\section{Concentration feedback in the microloading transfer function}
\label{app:feedback}

\subsection{Result and premises}

A resist surface at $z=0$ consumes a dissolved developer reactant that diffuses through a stagnant liquid layer of thickness $d$. The concentration $c(x,z)$ obeys steady diffusion with constant diffusivity $D$, and the top of the layer is held at $c(x,d)=c_0$. The flux $J(x)$ is counted positive when reactant passes from the liquid into the resist, so that $J=D\,\partial c/\partial z$ at $z=0$. The surface is treated as flat, and the pattern as periodic in $x$ and uniform in the second lateral direction.

For a flux $J(x)=J_0+J_1\cos qx$ the depletion $c_0-c$ satisfies Laplace's equation, vanishes at $z=d$ and has the normal derivative $-J/D$ at $z=0$. Its solution is
\begin{equation}
c_0-c(x,z)=\frac{J_0(d-z)}{D}+\frac{J_1}{Dq}\,
\frac{\sinh[q(d-z)]}{\cosh(qd)}\cos qx .
\label{eq:profile}
\end{equation}
At the resist surface the modulated part has the amplitude
\begin{equation}
\Delta_1=T(q)\,J_1,\qquad T(q)=\frac{\tanh(qd)}{Dq},
\qquad T(0)=\frac{d}{D}.
\label{eq:transfer}
\end{equation}
The function $T(q)$ is the spatial transfer function of developer microloading. It converts a flux into a concentration difference.

The assumption examined here is that $J_1$ is prescribed: the resist draws the same flux whatever the local developer concentration has become. All other premises stated above are kept.

\subsection{Where the assumption enters}

Laplace's equation and the condition at the top of the layer contain no property of the resist. The assumption enters through the condition at $z=0$, where $J(x)$ is inserted as a known function. Transport is linear and laterally uniform, so each Fourier component of the flux produces a depletion at its own wavenumber. Because the flux is known, eq.~\eqref{eq:transfer} then gives each amplitude directly.

Let the consumption instead be of first order in the surface concentration,
\begin{equation}
J(x)=k(x)\,c(x,0),
\label{eq:rate}
\end{equation}
with an uptake velocity $k(x)$ that depends on the pattern but not on $c$. The boundary condition now contains the unknown concentration, and the product in eq.~\eqref{eq:rate} couples different wavenumbers.

Equation~\eqref{eq:transfer} remains true for the flux that is actually drawn, since its derivation uses transport alone. What changes is the flux to be inserted. Prescribing the flux from the uptake velocity in fresh developer means setting $J(x)=k(x)c_0$. The correction derived below is the change of the depletion when this estimate is replaced by eq.~\eqref{eq:rate}.

\subsection{Integral form and expansion}

Define the relative surface depletion and the local uptake number by
\begin{equation}
\theta(x)=\frac{c_0-c(x,0)}{c_0},\qquad
a(x)=\frac{k(x)\,d}{D}.
\end{equation}
The number $a$ compares the uptake velocity with the diffusion velocity $D/d$ of the layer. For a pattern of fundamental wavenumber $q$, let the linear operator $\mathcal G$ multiply the Fourier component of order $n$ by
\begin{equation}
g_n=\frac{\tanh(nqd)}{nqd},\qquad g_0=1 .
\end{equation}
This is the transfer function of eq.~\eqref{eq:transfer} divided by its value at zero wavenumber. Applying it to the flux of eq.~\eqref{eq:rate} gives
\begin{equation}
\theta=\mathcal G\,[\,a\,(1-\theta)\,].
\label{eq:integral}
\end{equation}
Repeated substitution of the left side into the right side produces the series
\begin{equation}
\theta=\mathcal G[a]-\mathcal G\big[a\,\mathcal G[a]\big]
+\mathcal G\Big[a\,\mathcal G\big[a\,\mathcal G[a]\big]\Big]-\dots
\label{eq:series}
\end{equation}

The first term is the prescribed-flux result. The second is the first correction: the depletion $\mathcal G[a]$ found at first order lowers the flux by the fraction $\mathcal G[a]$ at each point, and the missing flux is passed through the same transfer function.

A sufficient condition for convergence follows from mean-square norms. Since $0<g_n\le 1$, Parseval's theorem shows that $\mathcal G$ does not increase the norm of a periodic function. Multiplication by $a(x)$ increases it at most by the factor $a_{\max}$, the largest value of $a(x)$. Successive terms are therefore bounded by a geometric series of ratio $a_{\max}$, and eq.~\eqref{eq:series} converges in the mean square if $a_{\max}<1$.

\subsection{First correction for alternating blocks}

Consider blocks of equal width $w$, alternately open and dense. The period is $2w$ and the fundamental wavenumber is $q=\pi/w$. Each block is given one uptake velocity, $k_{\mathrm o}$ for open and $k_{\mathrm d}$ for dense blocks, with $k_{\mathrm o}>k_{\mathrm d}$. The value for a dense block is an average over its fine pattern. With the origin at the centre of an open block,
\begin{equation}
a(x)=\bar a+b\,s(x),\qquad
\bar a=\frac{(k_{\mathrm o}+k_{\mathrm d})d}{2D},\qquad
b=\frac{(k_{\mathrm o}-k_{\mathrm d})d}{2D},
\end{equation}
where $s=+1$ over open and $s=-1$ over dense blocks. The square wave has the Fourier series
\begin{equation}
s(x)=\frac4\pi\left[\cos qx-\frac{\cos 3qx}{3}
+\frac{\cos 5qx}{5}-\dots\right].
\label{eq:square}
\end{equation}
At first order the amplitude of $\cos qx$ in $\theta$ is
\begin{equation}
\theta_1^{(1)}=\frac{4b}{\pi}\,g_1 .
\label{eq:first}
\end{equation}

The next order requires the product
\begin{equation}
a\,\mathcal G[a]=\bar a^2+\bar a b\,s+\bar a b\,\mathcal G[s]
+b^2 s\,\mathcal G[s].
\label{eq:product}
\end{equation}
Both $s$ and $\mathcal G[s]$ contain odd harmonics alone. The product of two odd harmonics contains even harmonics alone, so the last term has no component at the fundamental. The two middle terms contribute $(4\bar a b/\pi)(1+g_1)$ to the amplitude of $\cos qx$. The outer operator multiplies this by $g_1$, and the minus sign in eq.~\eqref{eq:series} makes it a reduction. Hence
\begin{equation}
\theta_1=\frac{4b}{\pi}\,g_1\,
\big[\,1-\bar a\,(1+g_1)+\dots\big],
\qquad g_1=\frac{\tanh(qd)}{qd}.
\label{eq:main}
\end{equation}
The omitted terms in the bracket are of second and higher order in the uptake numbers. In the original variables the relative correction reads
\begin{equation}
r=-\bar k\left[\frac dD+\frac{\tanh(qd)}{Dq}\right]
=-\bar k\,[\,T(0)+T(q)\,],\qquad
\bar k=\frac{k_{\mathrm o}+k_{\mathrm d}}2 .
\label{eq:r}
\end{equation}

The two parts have separate origins. The part with $T(0)$ comes from the mean depletion, which lowers the flux into open and dense blocks by the same fraction and thereby lowers their difference. The part with $T(q)$ comes from the modulated depletion. Its fundamental lowers the concentration at the centre of an open block and raises it at the centre of a dense block, relative to the mean, and so opposes the flux modulation that caused it.

The derivative of $\tanh(y)/y$ is $(2y-\sinh 2y)/(2y^2\cosh^2 y)$, which is negative for $y>0$. At fixed $d$ the magnitude of $r$ therefore falls steadily as the blocks become narrower, from $2\bar a$ for $qd\to0$ to $\bar a$ for $qd\to\infty$. The first limit can be checked without Fourier analysis. When lateral diffusion plays no part, the balance at each point is $\theta=a(1-\theta)$, so $\theta=a/(1+a)$. Its slope is $(1+a)^{-2}=1-2a+\dots$, which is the bracket of eq.~\eqref{eq:main} with $g_1=1$.

\subsection{The mean depletion}

The last term of eq.~\eqref{eq:product} does contribute to the mean. The average of $\cos^2$ is one half, so the squares of the coefficients in eq.~\eqref{eq:square} give
\begin{equation}
\bar\theta=\bar a-\bar a^2-b^2 S+\dots,\qquad
S=\frac{8}{\pi^2}\sum_{n=1,3,5,\dots}\frac{g_n}{n^2}.
\label{eq:mean}
\end{equation}
Since $S$ is positive, block contrast at fixed average uptake velocity lowers the mean depletion at this order. With a prescribed flux the mean depletion is $\bar a$ and does not depend on the contrast.

\subsection{Weak contrast and double counting}

For weak contrast, $b\ll\bar a$, the feedback can be summed to all orders in $\bar a$. At zeroth order in $b$, eq.~\eqref{eq:integral} gives $\bar\theta=\bar a/(1+\bar a)$. At first order in $b$ the fundamental obeys
\begin{equation}
\theta_1=g_1\left[\frac{4b}{\pi}(1-\bar\theta)-\bar a\,\theta_1\right],
\end{equation}
and therefore
\begin{equation}
\theta_1=\frac{4b}{\pi}\,
\frac{g_1}{(1+\bar a)(1+\bar a g_1)} .
\label{eq:weak}
\end{equation}
Expansion in $\bar a$ reproduces the bracket of eq.~\eqref{eq:main}.

The two factors in the denominator show how a correction can be counted twice. The factor $1+\bar a$ converts the fresh concentration $c_0$ into the mean surface concentration. If the flux modulation has already been estimated with the mean surface concentration, this factor is contained in $J_1$. The remaining factor is $1/(1+\bar a g_1)$, and the first correction is $-\bar a g_1$ in place of $-\bar a(1+g_1)$. If $J_1$ is the modulation of the flux actually drawn, both factors are contained in it and eq.~\eqref{eq:transfer} needs no feedback correction.

\subsection{Other reaction orders}

The first correction needs the rate law near $c_0$ alone. Let
\begin{equation}
J(x)=k(x)\,c_0\,F\!\left(\frac{c(x,0)}{c_0}\right),\qquad
F(1)=1,\qquad F'(1)=\nu,
\end{equation}
with $F$ twice continuously differentiable near 1. Then $F(1-\theta)=1-\nu\theta+O(\theta^2)$. The depletion is itself of first order in $a$, so the quadratic remainder enters the flux at third order. The second term of eq.~\eqref{eq:series} is multiplied by $\nu$, and
\begin{equation}
r=-\nu\,\bar a\,(1+g_1).
\label{eq:nu}
\end{equation}
The number $\nu$ is the local reaction order in the developer reactant. A prescribed flux corresponds to $F=1$ and hence to $\nu=0$. For $\nu>1$ the first correction is larger than that of the first-order law by the factor $\nu$.

\subsection{Size for millimetre blocks in an ArF field}

The blocks are $1\,\mathrm{mm}$ wide on the wafer, so one period of open and dense blocks measures $2\,\mathrm{mm}$. The pattern is continued periodically, which leaves out the border of the reticle field. The model assumes a layer thickness $d=50\,\mu\mathrm m$, a diffusivity $D=1000\,\mu\mathrm m^2/\mathrm s$, and uptake velocities $k_{\mathrm o}=3\,\mu\mathrm m/\mathrm s$ and $k_{\mathrm d}=1\,\mu\mathrm m/\mathrm s$. The rate law is eq.~\eqref{eq:rate}, with $\nu=1$. The results below belong to this model.

The inputs give $qd=0.157$ and $g_1=0.992$. Lateral diffusion thus lowers the transfer function by $0.81\%$ from its value at zero wavenumber. The average uptake number is $\bar a=0.100$ and the half-difference is $b=0.0500$. The largest uptake number is $a_{\max}=0.150$, which satisfies the convergence condition. Equation~\eqref{eq:r} then yields a reduction of
\begin{equation}
|r|=19.9\% .
\end{equation}
Of this, $10$ percentage points come from the mean depletion and $9.92$ from the modulated depletion.

The terms beyond the first correction can be found by solving eq.~\eqref{eq:integral} in Fourier space. With $u_n$ the complex Fourier coefficients of $1-\theta$, the equations are
\begin{equation}
u_n+g_n\sum_m a_{n-m}u_m=\delta_{n0},\qquad
a_0=\bar a,\qquad
a_n=\frac{2b\sin(n\pi/2)}{n\pi}\quad(n\ne0).
\label{eq:matrix}
\end{equation}
The mean depletion is $1-u_0$, and the amplitude of the fundamental is $-2u_1$. The last column of the following table uses the orders $|n|\le15$. Truncation at $|n|\le9$ changes the fundamental by less than one part in a thousand. All entries are percentages of $c_0$.

\begin{center}
\begin{tabular}{lccc}
\hline
Surface depletion & Prescribed flux & With first correction & Eq.~\eqref{eq:matrix}\\
\hline
Mean & 10 & 8.76 & 8.91\\
Fundamental & 6.31 & 5.06 & 5.23\\
\hline
\end{tabular}
\end{center}

For both quantities the solution of eq.~\eqref{eq:matrix} lies between the other two columns. The prescribed flux overestimates the fundamental by $20.7\%$ of the value in the last column. With the first correction the result is too low by $3.37\%$. The weak-contrast formula, eq.~\eqref{eq:weak}, gives $5.22\%$ of $c_0$ for the same amplitude.

The fundamental amplitude $\theta_1$ of the surface depletion is plotted against the layer thickness $d$ for $w=1\,\mathrm{mm}$, $D=1000\,\mu\mathrm m^2/\mathrm s$, $k_{\mathrm o}=3\,\mu\mathrm m/\mathrm s$ and $k_{\mathrm d}=1\,\mu\mathrm m/\mathrm s$. The three curves merge for thin layers, and the prescribed flux rises increasingly far above the other two as the layer thickens. The first correction stays close to the weak-contrast formula up to the assumed thickness and falls visibly below it in thicker layers.

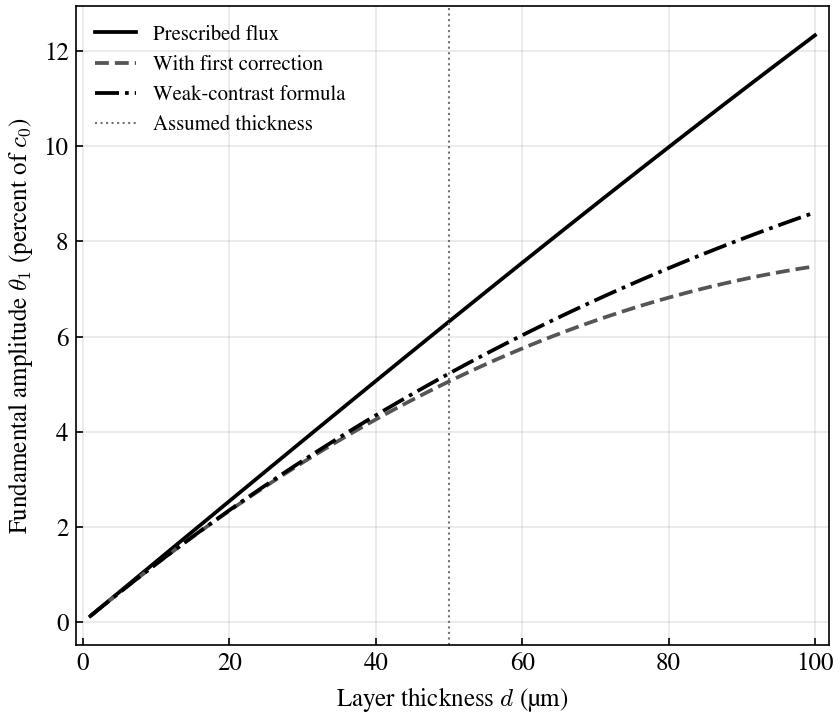

Equation~\eqref{eq:r} also fixes the layer thickness at which the correction reaches a chosen tolerance. Both $T(0)$ and $T(q)$ grow with $d$, so the magnitude of $r$ grows with $d$ as well. For the block width, diffusivity and uptake velocities used here, $|r|$ equals $5\%$ at $d=12.5\,\mu\mathrm m$ and is smaller for every thinner layer. At the assumed thickness of $50\,\mu\mathrm m$ the depletion difference between open and dense blocks therefore has to be computed with the concentration-dependent flux if that tolerance is to be met.